## Photoelectron asymmetry parameter and the Cooper minimum

### Premises and conventions

Atomic units are used in the formulas ($\hbar=m_e=e=4\pi\varepsilon_0=1$, speed of light $c=1/\alpha$). The premises are:

1. One electron moves nonrelativistically in a central potential with a fixed nucleus and a Coulomb tail $-1/r$; spin–orbit coupling is neglected.
2. The light is weak, linearly polarised along $z$ and treated in the electric dipole approximation.
3. The initial level $nl$ is unpolarised: its states $m=-l,\dots,l$ are equally and incoherently populated.

The initial state is $r^{-1}u_{nl}(r)Y_{lm}(\hat r)$ with real $u_{nl}$. The continuum functions $u_{\varepsilon\lambda}$, with $\varepsilon=k^2/2$, are real and normalised per unit energy:

$$u_{\varepsilon\lambda}\to\sqrt{\frac{2}{\pi k}}\,\sin\!\Big(kr-\frac{\lambda\pi}{2}+\frac1k\ln 2kr+\delta_\lambda\Big),\qquad r\to\infty .$$

Here $\delta_\lambda$ is the full phase, the Coulomb phase included. A photoelectron detected in direction $\hat k$ is described by

$$\psi^-_{\mathbf k}=\sum_{\lambda\mu} i^\lambda e^{-i\delta_\lambda}\,Y^*_{\lambda\mu}(\hat k)\,Y_{\lambda\mu}(\hat r)\,\frac{u_{\varepsilon\lambda}(r)}{r}.$$

The factor $e^{-i\delta_\lambda}$ removes $\delta_\lambda$ from the outgoing part of each partial wave and leaves it in the incoming part, which is the boundary condition for a detected electron. Since the phase factors have unit modulus, $\psi^-_{\mathbf k}$ is normalised per unit energy and solid angle.

### Differential cross section

A field $F\cos\omega t$ gives the absorbing perturbation $\tfrac12Fz\,e^{-i\omega t}$. The golden rule yields the rate $2\pi(F/2)^2|\langle\psi^-_{\mathbf k}|z|nlm\rangle|^2$ per solid angle. Division by the photon flux $cF^2/(8\pi\omega)$ and averaging over $m$ give

$$\frac{d\sigma}{d\Omega}=\frac{4\pi^2\alpha\omega}{2l+1}\sum_m|M_m|^2,\qquad M_m=\langle\psi^-_{\mathbf k}|z|nlm\rangle .$$

The angular part of $z=r\cos\theta$ follows from

$$\cos\theta\,Y_{lm}=A_{l+1,m}Y_{l+1,m}+A_{lm}Y_{l-1,m},\qquad A_{lm}=\sqrt{\frac{l^2-m^2}{4l^2-1}} .$$

With $R_\pm=\int_0^\infty u_{\varepsilon,l\pm1}\,r\,u_{nl}\,dr$ and $\delta_\pm=\delta_{l\pm1}$,

$$M_m=(-i)^{l+1}e^{i\delta_+}A_{l+1,m}R_+Y_{l+1,m}(\hat k)+(-i)^{l-1}e^{i\delta_-}A_{lm}R_-Y_{l-1,m}(\hat k).$$

The two powers of $-i$ differ by a factor $(-i)^2=-1$, and $Y_{l+1,m}Y^*_{l-1,m}$ is real. Hence

$$\sum_m|M_m|^2=R_+^2S_++R_-^2S_--2R_+R_-\cos(\delta_+-\delta_-)\,S_\times ,$$

$$S_+=\sum_mA_{l+1,m}^2|Y_{l+1,m}|^2,\quad S_-=\sum_mA_{lm}^2|Y_{l-1,m}|^2,\quad S_\times=\sum_mA_{l+1,m}A_{lm}Y_{l+1,m}Y^*_{l-1,m}.$$

### The three angular sums

Take the addition theorem for two directions with equal $\theta$ and azimuths differing by $\chi$:

$$\sum_\mu|Y_{\lambda\mu}|^2e^{i\mu\chi}=\frac{2\lambda+1}{4\pi}P_\lambda\big(1-\sin^2\theta\,(1-\cos\chi)\big).$$

Using $P_\lambda(1)=1$ and $P'_\lambda(1)=\lambda(\lambda+1)/2$, the orders $\chi^0$ and $\chi^2$ give

$$\sum_\mu|Y_{\lambda\mu}|^2=\frac{2\lambda+1}{4\pi},\qquad \sum_\mu\mu^2|Y_{\lambda\mu}|^2=\frac{2\lambda+1}{4\pi}\,\frac{\lambda(\lambda+1)}{2}\sin^2\theta .$$

In $S_+$ the sum may be extended to $|m|=l+1$, because $A_{l+1,m}$ vanishes there. In $S_-$ the terms $|m|=l$ vanish. With $\sin^2\theta=\tfrac23(1-P_2)$ and $P_2=P_2(\cos\theta)$,

$$S_+=\frac{l+1}{4\pi(2l+1)}\Big[l+1-\frac{l+2}{2}\sin^2\theta\Big]=\frac{(l+1)\,[\,2l+1+(l+2)P_2\,]}{12\pi(2l+1)},$$

$$S_-=\frac{l}{4\pi(2l+1)}\Big[l-\frac{l-1}{2}\sin^2\theta\Big]=\frac{l\,[\,2l+1+(l-1)P_2\,]}{12\pi(2l+1)} .$$

Squaring the recursion for $\cos\theta\,Y_{lm}$ and summing over $m$ gives

$$S_++S_-+2S_\times=\frac{2l+1}{4\pi}\cos^2\theta=\frac{2l+1}{12\pi}(1+2P_2).$$

The isotropic parts cancel when this is solved for $S_\times$:

$$2S_\times=\frac{2(2l+1)^2-(l+1)(l+2)-l(l-1)}{12\pi(2l+1)}P_2=\frac{6l(l+1)}{12\pi(2l+1)}P_2 .$$

### Cooper–Zare formula

Inserting the sums gives $d\sigma/d\Omega=(\sigma/4\pi)[1+\beta P_2(\cos\theta)]$, where

$$\sigma=\frac{4\pi^2\alpha\omega}{3}\,\frac{lR_-^2+(l+1)R_+^2}{2l+1}$$

is the cross section per electron and

$$\boxed{\beta=\frac{l(l-1)R_-^2+(l+1)(l+2)R_+^2-6l(l+1)R_+R_-\cos(\delta_+-\delta_-)}{(2l+1)\,[\,lR_-^2+(l+1)R_+^2\,]}}$$

For $l=0$ the $R_-$ terms are absent, and $\beta=2$ wherever $R_+\neq0$.

### Value at a Cooper minimum

Let $R_+$ change sign at an energy where $R_-\neq0$, with $l\ge1$. At the zero,

$$\boxed{\beta=\frac{l-1}{2l+1}}$$

so $\beta=0$ for a p level and $\beta=1/5$ for a d level. The phases drop out because a single partial wave remains. Near the zero, with $x=R_+/R_-$, expansion to first order gives

$$\beta=\frac{l-1}{2l+1}-\frac{6(l+1)}{2l+1}\,x\cos(\delta_+-\delta_-)+O(x^2).$$

If $\cos(\delta_+-\delta_-)\neq0$ there, $\beta$ therefore crosses this value with nonzero slope in $x$.

For $l=1$ the numerator of $\beta$ is $6R_+[R_+-2R_-\cos(\delta_+-\delta_-)]$. Thus $\beta=0$ also occurs where $R_+=2R_-\cos(\delta_+-\delta_-)$, without a zero of $R_+$.

The factorised numerator for $l=1$ is illustrated by plotting $\beta$ against $x=R_+/R_-$, with $\cos(\delta_+-\delta_-)$ held fixed at 1, 1/2 and 0. All three curves reach $\beta=0$ at $x=0$, where the first two cross this value and the third only touches it. The first two cross it again at $x=2$ and $x=1$ respectively, where $R_+$ does not vanish.

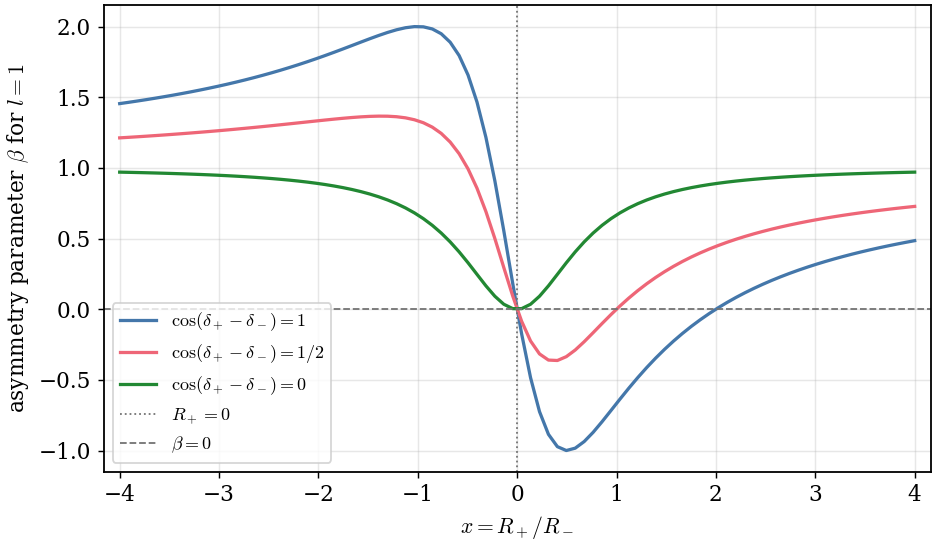

### Hydrogen 2p with Coulomb phases

For hydrogen $u_{2p}=r^2e^{-r/2}/(2\sqrt6)$, and the continuum functions are the regular Coulomb functions

$$u_{\varepsilon\lambda}=\sqrt{\frac{2}{\pi k}}\,C_\lambda (kr)^{\lambda+1}e^{-ikr}{}_1F_1\!\Big(\lambda+1+\frac ik;2\lambda+2;2ikr\Big),\qquad C_\lambda=\frac{2^\lambda e^{\pi/2k}\,|\Gamma(\lambda+1-i/k)|}{(2\lambda+1)!},$$

with $\delta_\lambda=\arg\Gamma(\lambda+1-i/k)$.

**Radial integrals.** Define, for $\kappa>0$,

$$G_\lambda(\kappa)=\int_0^\infty r^{2\lambda+1}e^{-\kappa r-ikr}{}_1F_1\,dr ,$$

with the same ${}_1F_1$. Termwise integration for $\kappa>\sqrt3\,k$ produces a binomial series, and analytic continuation extends its sum to all $\kappa>0$:

$$G_\lambda=\frac{(2\lambda+1)!}{(\kappa+ik)^{2\lambda+2}}\Big(\frac{\kappa-ik}{\kappa+ik}\Big)^{-\lambda-1-i/k}=\frac{(2\lambda+1)!}{(\kappa^2+k^2)^{\lambda+1}}\,e^{-(2/k)\arctan(k/\kappa)} .$$

Its derivative is $G'_\lambda=G_\lambda\,2[1-(\lambda+1)\kappa]/(\kappa^2+k^2)$. The dipole integrals need the powers $r^4$ for $\lambda=0$ and $r^6$ for $\lambda=2$, at $\kappa=1/2$. Write $D=k^2+1/4$ and $X=(2/k)\arctan 2k$. For $\lambda=2$,

$$I_2=-G'_2=\frac{G_2}{D}=\frac{5!\,e^{-X}}{D^4}.$$

For $\lambda=0$ set $h=2(1-\kappa)/(\kappa^2+k^2)$. At $\kappa=1/2$ one has $h=1/D$, $h'=-2/D-1/D^2$ and $h''=2/D^2+2/D^3$, so

$$I_0=-G'''_0=-G_0(h^3+3hh'+h'')=\frac{4G_0}{D^2}=\frac{4e^{-X}}{D^3}.$$

**Ratio and phase.** From $\Gamma(3-i/k)=(2-i/k)(1-i/k)\Gamma(1-i/k)$,

$$\frac{R_+}{R_-}=\frac{C_2k^2I_2}{C_0I_0}=4\sqrt{\frac{1+k^2}{1+4k^2}},\qquad \cos(\delta_+-\delta_-)=\frac{2k^2-1}{\sqrt{(1+k^2)(1+4k^2)}} .$$

Since $(R_+/R_-)^2=4+12/(1+4k^2)>4$, hydrogen 2p has no Cooper minimum under these premises. Substitution in the formula for $l=1$ gives

$$\beta_{2p}=\frac{2(R_+/R_-)^2-4(R_+/R_-)\cos(\delta_+-\delta_-)}{1+2(R_+/R_-)^2}=\frac{48}{33+36k^2}=\frac{16}{11+12k^2}.$$

Within the model $\beta_{2p}\to0$ as $k\to\infty$ while $R_+/R_-\to2$. This limit comes from interference, not from a vanishing $R_+$.

**Numerical illustration.** Let the photon energy be 20 eV. The 2p binding energy is $1/8$ hartree, or 3.40 eV, so the electron leaves with 16.6 eV and $k=$ 1.10 in units of the inverse Bohr radius. Then

| Quantity | Value |
|---|---|
| $R_+/R_-$ | 2.46 |
| $\delta_+-\delta_-$ | −1.16 rad |
| $\cos(\delta_+-\delta_-)$ | 0.399 |
| $\beta_{2p}$ | 0.624 |

Dropping the interference term would give $\beta=$ 0.924, so interference lowers the asymmetry here. The intensity along the polarisation exceeds that at right angles to it by the factor $(1+\beta)/(1-\beta/2)=$ 2.36.